Student: Under an erase bias, holes enter the trapping layer from the channel while electrons enter it from the gate. I can see that the threshold voltage stops moving when the two currents are equal. But the currents oppose each other, so I would expect the rate of approach to contain a difference, and a difference could have either sign. Why should the balance be stable?

Lecturer: The net current is a difference, but its response to stored charge is a sum, because added charge lowers one field and raises the other. We will derive that sum, with its weights, from five premises.

First, the stack is planar: channel, tunnel dielectric, trapping layer, blocking dielectric, gate. The layers are linear dielectrics, and injection is uniform over the area, so the problem is one-dimensional.

Second, the stored charge, Q per unit area, lies in a sheet at a fixed depth in the trapping layer, and the dielectrics hold no other charge. Q is positive for an excess of holes.

Third, the voltage V across the dielectrics, the potential of the channel surface minus that of the gate surface, is positive and constant during the erase. The work-function difference and the potential drops inside the electrodes are taken as constant and are already subtracted. The fields follow Q electrostatically.

Fourth, every injected carrier ends in the sheet, where it is trapped or recombines, and no carrier is emitted from the sheet.

Fifth, the hole current density J_h depends on the field on the channel side alone, and the electron current density J_e on the field on the gate side alone. Both are magnitudes. Each vanishes at zero field and has a continuous, strictly positive derivative at positive field.

Student: The fifth premise already troubles me. A band-engineered tunnel dielectric has several layers, each with a different field. Which one is "the field on the channel side"? And why must the current through such a barrier rise with it?

Lecturer: I will prove the rise for a layered barrier model before we use it. The several fields reduce to one by Gauss's law. Let x run from the channel toward the gate, and count fields as positive in that direction. Where there is no charge, the displacement ε(x)F(x) is constant, with ε the local permittivity and F the local field. Define the oxide-equivalent field as E = εF/ε_ox, where ε_ox is the absolute permittivity of the oxide. It has one value E_t everywhere between channel and sheet, and one value E_b everywhere between sheet and gate.

A layer of thickness t_i and permittivity ε_i then drops the voltage F_i t_i = E t_i ε_ox/ε_i, so its oxide-equivalent thickness is t_i ε_ox/ε_i. Let d_s be the sum of these thicknesses from the channel to the sheet, and d_g the sum from the sheet to the gate. Each includes its part of the trapping layer. The total is T = d_s + d_g.

Student: So there are two unknown fields, and I need two conditions.

Lecturer: They are Gauss's law across the sheet and the sum of the voltage drops:

ε_ox(E_b − E_t) = Q,   E_t d_s + E_b d_g = V.   (1)

Insert E_b = E_t + Q/ε_ox into the second equation. That gives V = E_t T + Q d_g/ε_ox, and therefore

E_t = (V − Q d_g/ε_ox)/T,   E_b = (V + Q d_s/ε_ox)/T.   (2)

Positive charge weakens the field that injects holes and strengthens the field that injects electrons.

Student: The state of the cell is read as a threshold voltage, though. How does Q translate into that?

Lecturer: Define threshold as a fixed condition of the channel, with a given surface potential and a given value of E_t. The relation V = E_t T + Q d_g/ε_ox is electrostatic and holds at any bias. At fixed E_t, the charge raises the required V by Q d_g/ε_ox. Since V is channel minus gate, the required gate voltage falls by that amount. The threshold shift u, measured from the uncharged cell, is

u = −Q d_g/ε_ox.   (3)

Stored electrons give u > 0. In terms of u, the fields during the erase are

E_t = (V + u)/T,   E_b = (V − u d_s/d_g)/T.   (4)

Student: You are describing the cell by one variable. The sheet contains trapped electrons and trapped holes, and they recombine. Shouldn't there be two rate equations and two time constants?

Lecturer: Write both. Let n and p be the numbers of trapped electrons and holes per unit area, q the elementary charge, and R the recombination rate per unit area, with any dependence on n and p. By the fourth premise,

dp/dt = J_h/q − R,   dn/dt = J_e/q − R.

Recombination removes one carrier of each sign, so R cancels from the equation for Q = q(p − n):

dQ/dt = J_h(E_t) − J_e(E_b) ≡ f(Q).   (5)

By (2), the right side is a function of Q, so this equation is closed. The separate populations may go on changing, but by (3) the threshold follows their difference, and that difference obeys (5).

Student: Then you need f to have a zero. Perhaps it has none, or several, with programmed cells ending at one and over-erased cells at another.

Lecturer: Consider the range of Q in which neither field is reversed. By (2) it is

−ε_ox V/d_s ≤ Q ≤ ε_ox V/d_g.

At the lower end E_b = 0 and E_t > 0, so holes flow without electrons and f > 0. At the upper end E_t = 0 and E_b > 0, so f < 0. Since f is continuous, the intermediate value theorem gives a zero between the ends.

To count the zeros, differentiate. From (2),

dE_t/dQ = −d_g/(ε_ox T),   dE_b/dQ = +d_s/(ε_ox T).

Let a prime on a current denote its derivative with respect to its own field. The chain rule gives

df/dQ = J_h′ × [−d_g/(ε_ox T)] − J_e′ × [d_s/(ε_ox T)] = −λ(Q),

where

λ(Q) = [d_g J_h′(E_t) + d_s J_e′(E_b)]/(ε_ox T).   (6)

The hole term gets its minus sign from the falling field. The electron term gets its minus sign from the charge that the electrons carry. By the fifth premise λ is positive throughout the interior of the range, so f is strictly decreasing and has a single zero. Call it Q*, and call the corresponding threshold shift u*.

Student: The weights look crossed. The holes come through d_s, yet their term carries d_g. Is that a slip?

Lecturer: Check it through the potential of the sheet. Per unit area, the sheet has a capacitance C_s = ε_ox/d_s to the channel and C_g = ε_ox/d_g to the gate. With both electrodes held fixed, an added charge δ raises its potential by

δ/(C_s + C_g) = δ d_s d_g/(ε_ox T).

The voltage across the channel side falls by this amount. To get the change of field there you divide by d_s, which leaves d_g in the numerator. On the gate side you divide by d_g, which leaves d_s. In the limit d_g → 0 the sheet sits at the gate, the gate screens it completely, and the hole current no longer responds to Q. Its term should then drop out of (6), and it does.

Student: A negative slope at the zero shows that small deviations decay. A programmed cell can be volts away from balance. You cannot linearize over that distance.

Lecturer: We can prove convergence without linearizing. Put δ = Q − Q*, and take any initial charge strictly inside the range. Since f(Q*) = 0, integrating df/dQ = −λ from Q* to Q gives f = −Λδ, where Λ is the mean of λ over the interval between Q* and Q. Then (5) becomes

dδ/dt = −Λδ,   so   δ(t) = δ(0) exp(−∫ Λ dt),   (7)

with the integral taken from time 0 to time t. The exponential is positive, so δ keeps its sign and the cell does not overshoot. Because Λ is positive, |δ| shrinks, and Q stays in the closed interval between its initial value and Q*. On that interval the continuous positive function λ has a minimum λ_min > 0 and a maximum λ_max, and its mean Λ lies between them. Hence

|δ(0)| exp(−λ_max t) ≤ |δ(t)| ≤ |δ(0)| exp(−λ_min t).   (8)

The upper bound tends to zero for either sign of δ(0). A programmed cell, with u > u*, has J_h > J_e, and its threshold falls. An over-erased cell, with u < u*, has J_e > J_h, and its threshold rises under the same erase bias. Both converge to u*. The lower bound shows that neither arrives in a finite time.

Student: If they never arrive, what is the relaxation time supposed to measure?

Lecturer: It measures the limiting rate at which the deviation shrinks. As δ → 0, the interval over which Λ is averaged contracts to the point Q*, and by continuity Λ → λ(Q*). Define 1/τ as that limit:

1/τ = [d_g dJ_h/dE_t + d_s dJ_e/dE_b]/(ε_ox T),   (9)

with both derivatives evaluated at the balance fields. This is the result we wanted. To first order in the deviation, dδ/dt = −δ/τ, and δ decays as exp(−t/τ). By (3), the threshold deviation D = u − u* is proportional to δ and has the same time constant. On either side of the balance, the time needed to reduce D by a factor of ten tends to τ ln 10.

Student: At balance the net current is zero. How can a vanishing current set a finite time?

Lecturer: The two currents are equal there, but neither is zero. Call their common value J*, and define the logarithmic slopes a_h = J_h′/J_h and a_e = J_e′/J_e at balance. Then (9) reads

τ = ε_ox T/[J*(d_g a_h + d_s a_e)].   (10)

The time is set by the current that keeps flowing in from both sides and by how steeply each contribution responds to its field. The initial charge appears nowhere in it.

Student: Is the final threshold then a property of the stack, whatever erase voltage I apply?

Lecturer: It is one threshold for a given stack and a given V. Differentiate the balance condition J_h = J_e with respect to V, using (4):

J_h′(1 + du*/dV) = J_e′[1 − (d_s/d_g) du*/dV].

Solving, and dividing numerator and denominator by J*, gives

du*/dV = d_g(a_e − a_h)/(d_g a_h + d_s a_e).   (11)

Here is the difference you expected at the start. Raising V increases both fields, so the two currents compete in deciding where the balance lies. Changing Q moves the fields in opposite directions, so the two currents cooperate in restoring it.

Student: I would still like the actual time from a programmed state, including the part far from balance.

Lecturer: Combine (3) and (5) to get du/dt = −(d_g/ε_ox)(J_h − J_e), and separate the variables. Starting at u_0 > u*, the time to reach a deviation D is

t(D) = (ε_ox/d_g) ∫ du/(J_h − J_e), from u = u* + D to u = u_0,   (12)

with the fields given by (4). To evaluate this we need the currents as functions of the fields.

Student: And you still owe me the proof that they rise with field in a layered barrier.

Lecturer: Take as the model for each carrier a supply factor times a WKB transmission factor:

J = A E² exp(−S),   S = (2/ħ) ∫ √(2mqU) dx.   (13)

Here A is a constant, m is a tunnelling mass taken to be the same in every layer, and qU is the height of the barrier above the energy of the injected carrier. The integral covers those parts of the tunnel dielectric, for holes, or of the blocking dielectric, for electrons, where U > 0. In this model the trapping layer presents no barrier, and separate forbidden regions multiply their transmission factors without interference.

At an oxide-equivalent depth ξ from the injecting electrode, U = φ − Eξ, where φ is the zero-field barrier of the local layer, in volts. Raising E lowers U at every depth. The integrand cannot grow and the forbidden region cannot widen, so dS/dE ≤ 0. Therefore

J′/J = 2/E − dS/dE > 0,

whatever the sequence of layers. Also J vanishes as E → 0, because S is non-negative.

Within one layer U falls linearly, with the local field F = Eε_ox/ε_i as the magnitude of its slope. Substituting dx = −dU/F gives that layer's contribution:

S_i = (b/F)[U_in^(3/2) − U_out^(3/2)],   b = 4√(2mq)/(3ħ).   (14)

U_in and U_out are the values at entry and exit, each replaced by zero if it is negative. These powers have continuous derivatives even where U passes through zero, so the model satisfies the whole fifth premise.

Student: Then apply it to a band-engineered cell.

Lecturer: Let the tunnel dielectric be oxide, nitride and oxide, with thicknesses t_1, t_2 and t_3 counted from the channel. The hole barriers are φ_o in the oxide and a lower φ_n in the nitride. With the nitride permittivity ε_n, put r = ε_ox/ε_n. The three layers end at the equivalent depths t_1, ξ_2 = t_1 + r t_2 and ξ_3 = ξ_2 + t_3.

Consider fields E_t above both φ_n/ξ_2 and φ_o/ξ_3, but below both φ_n/t_1 and φ_o/ξ_2. In this window the first oxide is forbidden throughout, while U starts positive and reaches zero inside each of the other two layers. Adding the three contributions (14), with F = rE_t in the nitride, gives

S_h = (b/E_t)[φ_o^(3/2) − (φ_o − E_t t_1)^(3/2) + (φ_n − E_t t_1)^(3/2)/r + (φ_o − E_t ξ_2)^(3/2)].   (15)

The gate electrons face a barrier φ_g in a blocking oxide of thickness t_b. For E_b > φ_g/t_b it is triangular, and

S_e = b φ_g^(3/2)/E_b.   (16)

Inserting these into J′/J = 2/E − dS/dE gives the slopes needed in (10):

a_h = (2 + S_h)/E_t + [3b/(2E_t)][ξ_2 √(φ_o − E_t ξ_2) + (t_1/r)√(φ_n − E_t t_1) − t_1 √(φ_o − E_t t_1)],

a_e = (2 + S_e)/E_b.   (17)

Student: Now put in numbers, and start from the programmed side.

Lecturer: All the following cell parameters are assumed, so the results belong to this model cell. The relative permittivities are 4 for the oxide and 8 for the nitride. The tunnel layers have t_1 = 1 nm, t_2 = 3 nm and t_3 = 2 nm. The nitride trapping layer is 6 nm thick, with the sheet at its middle, and t_b = 6 nm. The barriers are φ_o = 4.5 V, φ_n = 2 V and φ_g = 4 V. For both carriers, m is 0.5 times the free-electron mass and A = 10⁻⁶ A/V². We erase with V = 17 V from a programmed shift u_0 = 3 V.

The equivalent thicknesses are d_s = 6 nm, d_g = 7.50 nm and T = 13.5 nm. Solving J_h = J_e with (4), (13), (15) and (16) gives

u* = −1.22 V,   E_t = 1.17 V/nm,   E_b = 1.33 V/nm,   J* = 4.40 × 10⁻⁵ A/cm².

The shift is negative, so the balanced cell holds an excess of holes. The hole exponent there is S_h = 28.8. A plain oxide of equivalent thickness ξ_3 would have the larger exponent 39.4 at the same field, and the difference is the effect of the nitride insert.

Student: Your closed forms hold in a window of fields. Does the whole erase stay inside it?

Lecturer: The window for (15) runs from 1 to 1.80 V/nm. The field E_t starts at 1.48 V/nm and falls monotonically to its balance value, so it stays inside. The field E_b starts at 1.08 V/nm, above the 0.667 V/nm required for (16), and rises from there.

At balance, (17) gives a_h = 45.8 nm/V and a_e = 23.3 nm/V. The hole term of (9) is then 316 s⁻¹ and the electron term is 129 s⁻¹. Their sum gives

τ = 2.25 ms.

Although the two currents are equal, the holes supply 71 percent of the restoring rate, because they have both the steeper slope and the larger weight. Since a_h > a_e, a higher erase voltage lowers the final threshold: (11) gives du*/dV = −0.349.

Student: The initial deviation is D_0 = 4.22 V. Can I estimate the time to reach a smaller D as τ ln(D_0/D)?

Lecturer: Compare that estimate with the integral (12).

D = 1 V: integral 0.171 ms, estimate 3.24 ms
D = 0.1 V: integral 3.46 ms, estimate 8.41 ms
D = 0.01 V: integral 8.45 ms, estimate 13.6 ms
D = 0.001 V: integral 13.6 ms, estimate 18.8 ms

Your estimate is too long in every row. It uses the rate 1/τ from the beginning, whereas the mean rate Λ in (7) starts at 1700 times that value in this cell, because the stored electrons raise E_t and with it the hole current.

Evaluating the integral (12) over a continuous range of D extends the comparison, plotted here for V = 17 V and u_0 = 3 V, with the erase running from right to left. The cell covers the first volts in a small fraction of τ. At small D the integral becomes a straight line on the logarithmic axis, parallel to your estimate and about 5.2 ms below it.

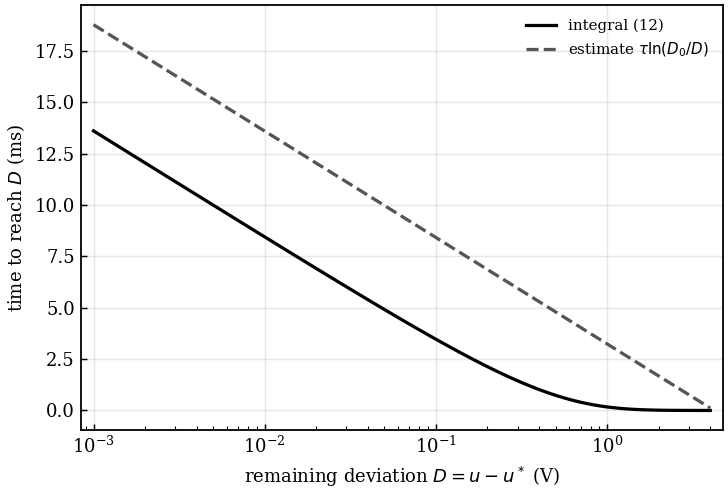

Student: Then the test of (9) is the interval between successive rows, once the deviation is small.

Lecturer: Yes. The last factor of ten takes 5.16 ms according to the integral, and τ ln 10 is 5.18 ms. They agree within one percent. The programmed cell falls toward u* = −1.22 V without crossing it, and its remaining deviation decays with the time constant τ = 2.25 ms.